Dear Clara,

The two lone pairs of a water molecule can be drawn as one in-plane pair and one perpendicular pair, or as two equivalent ``rabbit ears''. Both drawings describe the same wavefunction, and the choice between them is made by the localisation criterion. Below I derive which drawing the Pipek--Mezey criterion selects and which the Boys criterion selects, first for any planar molecule and then for H$_2$O.

\section*{Premises}

All nuclei lie in the plane $z=0$. Let $\sigma$ and $\pi$ be two real, orthonormal, doubly occupied orbitals, with $\sigma$ even and $\pi$ odd under the reflection $z\to -z$. All other occupied orbitals stay fixed. The pair may be rotated by an angle $\theta$:
\begin{equation}
u=\cos\theta\,\sigma+\sin\theta\,\pi,\qquad
v=-\sin\theta\,\sigma+\cos\theta\,\pi .
\label{eq:rot}
\end{equation}
The rotation matrix has determinant 1, so the Slater determinant is unchanged. The density is unchanged too: in $u^2+v^2$ the cross terms $\pm 2\sin\theta\cos\theta\,\sigma\pi$ cancel, and $\sigma^2+\pi^2$ remains. A measurement of the electron density therefore cannot distinguish the two drawings.

\section*{One formula for both criteria}

Each criterion maximises a sum of squared diagonal matrix elements,
\begin{equation}
L(\theta)=\sum_k\left[(O_k^{uu})^2+(O_k^{vv})^2\right],
\label{eq:L}
\end{equation}
where each $O_k$ is a real symmetric bilinear form. For Pipek--Mezey, $k$ runs over the atoms and $O_k$ gives atomic populations. For Boys, $k$ runs over the three Cartesian components and $O_k$ is the position.

The Boys criterion is usually stated as a minimum of the summed orbital spreads, and I show first that this is the same thing. The summed spread is
\begin{equation}
\Omega=\langle u|r^2|u\rangle+\langle v|r^2|v\rangle
-|\mathbf R_u|^2-|\mathbf R_v|^2,\qquad
\mathbf R_i=\langle i|\mathbf r|i\rangle .
\label{eq:spread}
\end{equation}
Its first two terms form a trace over the pair, which the rotation leaves unchanged. Minimising $\Omega$ thus means maximising $|\mathbf R_u|^2+|\mathbf R_v|^2$, which is \eqref{eq:L} for the position.

Now take one form $O$ and write $p=O^{\sigma\sigma}$, $q=O^{\pi\pi}$, $g=O^{\sigma\pi}$. Inserting \eqref{eq:rot} and using double angles gives
\begin{equation}
O^{uu}=\frac{p+q}{2}+f,\qquad O^{vv}=\frac{p+q}{2}-f,\qquad
f=\frac{p-q}{2}\cos2\theta+g\sin2\theta .
\end{equation}
The sum of squares is $(p+q)^2/2+2f^2$. With $2\cos^2 2\theta=1+\cos4\theta$, $2\sin^2 2\theta=1-\cos4\theta$ and $2\sin2\theta\cos2\theta=\sin4\theta$,
\begin{equation}
2f^2=\frac{(p-q)^2}{4}(1+\cos4\theta)+g^2(1-\cos4\theta)
+g(p-q)\sin4\theta .
\end{equation}
At $\theta=0$ the sum of squares is $p^2+q^2$. Subtracting this value and adding up the forms $k$, I obtain
\begin{equation}
L(\theta)=L(0)+A\,(1-\cos4\theta)+B\sin4\theta,
\label{eq:AB}
\end{equation}
\begin{equation}
A=\sum_k\left[(O_k^{\sigma\pi})^2
-\tfrac14\left(O_k^{\sigma\sigma}-O_k^{\pi\pi}\right)^2\right],\qquad
B=\sum_k O_k^{\sigma\pi}\left(O_k^{\sigma\sigma}-O_k^{\pi\pi}\right).
\label{eq:ABdef}
\end{equation}

When $B=0$, the sign of $A$ decides everything:
\begin{itemize}
\item For $A<0$ the maxima lie at $\theta=0$ and at multiples of $\pi/2$. These angles return $\sigma$ and $\pi$ up to order and sign, so the separation is kept.
\item For $A>0$ the maxima lie at $\theta=\pi/4$ and at steps of $\pi/2$ from it. The orbitals are then the equal mixtures $(\sigma\pm\pi)/\sqrt2$, up to order and sign.
\item For $A=0$ the functional is constant, and the criterion makes no choice within the pair.
\end{itemize}

\section*{Pipek--Mezey}

I use Mulliken populations. With orbital coefficients $C_{\mu i}$ and basis overlaps $S_{\mu\nu}$, the charge of atom $a$ between orbitals $i$ and $j$ is
\begin{equation}
Q_a^{ij}=\frac12\sum_{\mu\in a}\sum_\nu
\left(C_{\mu i}S_{\mu\nu}C_{\nu j}+C_{\nu i}S_{\nu\mu}C_{\mu j}\right),
\qquad \sum_a Q_a^{ij}=\delta_{ij}.
\label{eq:mull}
\end{equation}
The sum rule holds because summing over all atoms turns each of the two terms into the full overlap $\langle i|j\rangle$. I write $Q_a^{\sigma}$ and $Q_a^{\pi}$ for the diagonal elements.

Planarity enters here. Each nucleus lies in the mirror plane, so the reflection maps each atom onto itself. I take the basis on each atom to be closed under the reflection, and its functions can then be chosen even or odd. The orbital $\sigma$ has coefficients on the even functions, $\pi$ on the odd ones, and the overlap of an even with an odd function is zero. Every term of $Q_a^{\sigma\pi}$ therefore vanishes, and \eqref{eq:ABdef} becomes
\begin{equation}
B_{\rm PM}=0,\qquad
A_{\rm PM}=-\frac14\sum_a\left(Q_a^{\sigma}-Q_a^{\pi}\right)^2\le 0 .
\label{eq:PM}
\end{equation}
Pipek--Mezey never gains by mixing $\sigma$ with $\pi$. It keeps them separate if their populations differ on at least one atom. If the populations agree on every atom, $A_{\rm PM}=0$ and the criterion is indifferent.

\section*{Boys}

The reflection also sorts the position integrals. The integrands $z\sigma^2$ and $z\pi^2$ are odd in $z$, so the centroids $\mathbf R_\sigma$ and $\mathbf R_\pi$ lie in the molecular plane. The integrands $x\sigma\pi$ and $y\sigma\pi$ are odd as well, so the transition element has the single component $z_{\sigma\pi}=\langle\sigma|z|\pi\rangle$. For each Cartesian component one of the two factors in $B$ is zero, and
\begin{equation}
B_{\rm Boys}=0,\qquad
A_{\rm Boys}=z_{\sigma\pi}^2-\frac14\left|\mathbf R_\sigma-\mathbf R_\pi\right|^2 .
\label{eq:Boys}
\end{equation}
Boys mixes the pair when $|z_{\sigma\pi}|$ exceeds half the distance between the two centroids. At $\theta=\pi/4$ the centroids of the mixed orbitals are
\begin{equation}
\mathbf R_{u,v}=\frac{\mathbf R_\sigma+\mathbf R_\pi}{2}\pm z_{\sigma\pi}\,\mathbf e_z ,
\label{eq:heights}
\end{equation}
because the cross term in $\langle u|\mathbf r|u\rangle$ is $2\cdot\frac12\,z_{\sigma\pi}\mathbf e_z$, and that in $\langle v|\mathbf r|v\rangle$ has the opposite sign. One orbital sits above the plane and the other below it, at heights $\pm z_{\sigma\pi}$.

A double bond with an inversion centre shows the contrast. Let $\sigma$ and $\pi$ each have definite parity under the inversion. Their densities are then symmetric about the centre, both centroids coincide with it, and $A_{\rm Boys}=z_{\sigma\pi}^2$. This is positive whenever $z_{\sigma\pi}\neq0$, and Boys returns two bent bonds. The populations of the two bonded atoms are equal within each orbital. If both orbitals are confined to these two atoms, every population is $1/2$ and $A_{\rm PM}=0$. Unequal populations of $\sigma$ and $\pi$, caused for instance by a tail of $\sigma$ on neighbouring atoms, make $A_{\rm PM}$ negative and fix the separation.

The Boys result also reaches beyond the pair. If $A_{\rm Boys}>0$ for one pair in a larger orthonormal set, rotating that pair raises the functional of the whole set, since the terms of the other orbitals do not change. The separated set is then not a Boys maximum. The Pipek--Mezey result, as derived here, concerns rotations within the pair.

\section*{The lone pairs of water}

Put oxygen at the origin and the twofold axis along $x$, with the hydrogens at $(X,\pm Y,0)$ and $X>0$. The perpendicular lone pair is taken as $\pi=p_z$ on oxygen. First let the in-plane lone pair be a pure oxygen hybrid pointing away from the hydrogens,
\begin{equation}
\sigma=c_s\,s-c_p\,p_x,\qquad c_s^2+c_p^2=1 ,
\end{equation}
where $s$ is spherical and $p_x$, $p_z$ share one radial function. Rotational symmetry about oxygen gives $\langle s|x|p_x\rangle=\langle s|z|p_z\rangle=d$. The elements $\langle s|x|s\rangle$, $\langle p_x|x|p_x\rangle$, $\langle p_z|x|p_z\rangle$ and $\langle p_x|z|p_z\rangle$ vanish because their integrands are odd under inversion at oxygen. Hence $\mathbf R_\pi=0$, $\mathbf R_\sigma=-2c_sc_pd\,\mathbf e_x$, $z_{\sigma\pi}=c_sd$, and
\begin{equation}
A_{\rm Boys}=c_s^2d^2-c_s^2c_p^2d^2=c_s^4d^2 .
\label{eq:hyb}
\end{equation}
Any $s$ character in the hybrid, with $d\neq0$, makes Boys produce rabbit ears. Pipek--Mezey is indifferent in this limit, since both orbitals have population 1 on oxygen.

The tail of $\sigma$ on the hydrogens removes this indifference. Let $\sigma$ be even under $y\to-y$ too, so that both hydrogens carry the same population $Q_{\rm H}$. The sum rule in \eqref{eq:mull} gives $Q_{\rm H}=(1-Q_{\rm O})/2$. For $\pi$ the populations are 1 on oxygen and 0 on hydrogen. Equation \eqref{eq:PM} then yields
\begin{equation}
A_{\rm PM}=-\frac14\left[(1-Q_{\rm O})^2+2\,\frac{(1-Q_{\rm O})^2}{4}\right]
=-\frac38\,(1-Q_{\rm O})^2 .
\label{eq:tail}
\end{equation}

\section*{A numerical illustration}

I now evaluate both criteria for a model of H$_2$O; its parameters are assumed, and the results belong to the model. All basis functions are Gaussians with one assumed exponent $\alpha=$ 2 \AA$^{-2}$:
\begin{equation}
s=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha r^2},\qquad
p_x=2\sqrt\alpha\,x\,s,\qquad p_z=2\sqrt\alpha\,z\,s ,
\end{equation}
and $h_1$, $h_2$ are copies of $s$ centred on the hydrogens. In the normalisation factor $\pi$ is the number. The assumed coordinates are $X=$ 0.6 \AA\ and $Y=$ 0.8 \AA. The in-plane lone pair is
\begin{equation}
\sigma=\frac{1}{\sqrt n}\left[a_s\,s-a_p\,p_x-a_h(h_1+h_2)\right],
\end{equation}
with assumed coefficients $a_s=$ 0.7, $a_p=$ 0.7 and $a_h=$ 0.2.

The product of $s$ and $h_1$ is a Gaussian of exponent $2\alpha$ centred halfway between the two atoms, with variance $1/(4\alpha)$ along each axis. Its integral is the overlap $S_{s}$. Taking the mean of $x$ over this Gaussian gives the overlap $S_p=\langle p_x|h_1\rangle$, and the distance $2Y$ gives the overlap $S_h=\langle h_1|h_2\rangle$:
\begin{equation}
S_s=e^{-\alpha(X^2+Y^2)/2},\qquad S_p=\sqrt\alpha\,X\,S_s,\qquad
S_h=e^{-2\alpha Y^2}.
\end{equation}
Their values are 0.368, 0.312 and 0.0773. Normalisation and the hydrogen population follow from \eqref{eq:mull}:
\begin{equation}
n=a_s^2+a_p^2+2a_h^2(1+S_h)-4a_sa_hS_s+4a_pa_hS_p ,
\end{equation}
\begin{equation}
Q_{\rm H}=\frac{a_h^2(1+S_h)-a_sa_hS_s+a_pa_hS_p}{n}.
\end{equation}

For the position integrals, the same variance gives $d=\langle s|z|p_z\rangle=2\sqrt\alpha/(4\alpha)=1/(2\sqrt\alpha)$. All functions in $\sigma$ have the same dependence on $z$ as $s$, so the $z$ integration yields the factor $d$ for each of them and $z_{\sigma\pi}=d\,\langle\sigma|s\rangle$. Along $x$ I need three more elements:
\begin{equation}
\langle s|x|h_1\rangle=\tfrac12XS_s,\qquad
\langle p_x|x|h_1\rangle=2\sqrt\alpha\left(\frac{1}{4\alpha}+\frac{X^2}{4}\right)S_s
=d\,(1+\alpha X^2)S_s ,
\end{equation}
and $\langle h_1|x|h_2\rangle=XS_h$. Collecting terms,
\begin{equation}
z_{\sigma\pi}=\frac{d\,(a_s-2a_hS_s)}{\sqrt n},
\end{equation}
\begin{equation}
x_\sigma=\frac{-2a_sa_pd+2a_h^2X(1+S_h)-2a_sa_hXS_s
+4a_pa_hd(1+\alpha X^2)S_s}{n}.
\end{equation}
The $y$ component of $\mathbf R_\sigma$ is zero by the symmetry $y\to-y$, and $\mathbf R_\pi=0$.

\textbf{Pipek--Mezey.} The in-plane pair has populations $Q_{\rm O}=$ 0.932 and $Q_{\rm H}=$ 0.0341. Equation \eqref{eq:tail} gives $A_{\rm PM}=$ -0.00174, which is negative. The functional is 1.8706 for the separated pair and 1.8671 for the rabbit ears, so Pipek--Mezey keeps $\sigma$ and $\pi$.

\textbf{Boys.} The centroid of $\sigma$ lies at $x_\sigma=$ −0.223 \AA, and $z_{\sigma\pi}=$ 0.192 \AA. Equation \eqref{eq:Boys} gives $A_{\rm Boys}=$ 0.0244 \AA$^2$, which is positive. Rotating to $\theta=\pi/4$ lowers the summed spread by $2A_{\rm Boys}=$ 0.0489 \AA$^2$. By \eqref{eq:heights} the centroids of the rabbit ears lie 0.192 \AA\ above and below the molecular plane, and 0.112 \AA\ from oxygen along the axis, on the side away from the hydrogens. Seen from the oxygen nucleus, they are 120 degrees apart.

The Boys functional is highest at $\theta=\pi/4$, exactly where the Pipek--Mezey functional is lowest. Plotted for each criterion is the change $L(\theta)-L(0)$ from \eqref{eq:AB} in the water model, with $\alpha=$ 2 \AA$^{-2}$, $X=$ 0.6 \AA, $Y=$ 0.8 \AA, $a_s=$ 0.7, $a_p=$ 0.7 and $a_h=$ 0.2 held fixed. Each change is divided by its own $2|A|$, so the curves compare the positions of the maxima and not the sizes of the changes.

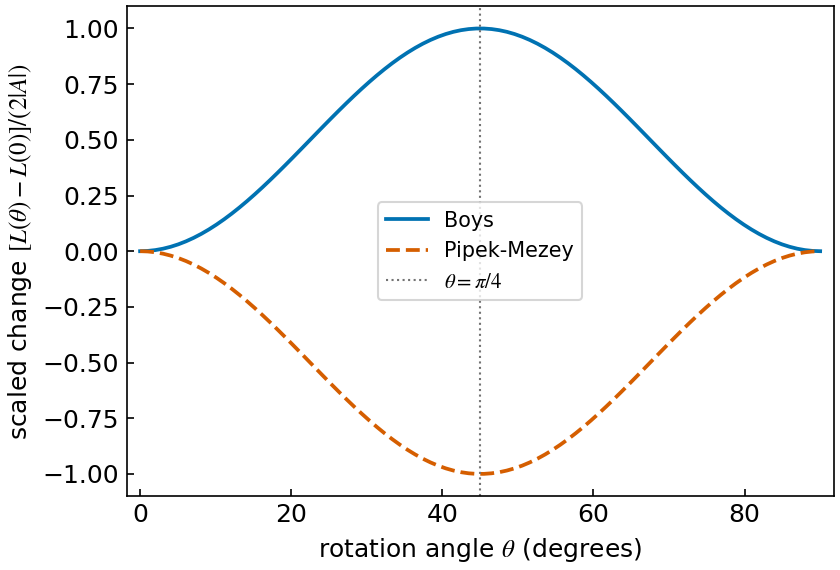

Yours,\\
Henrik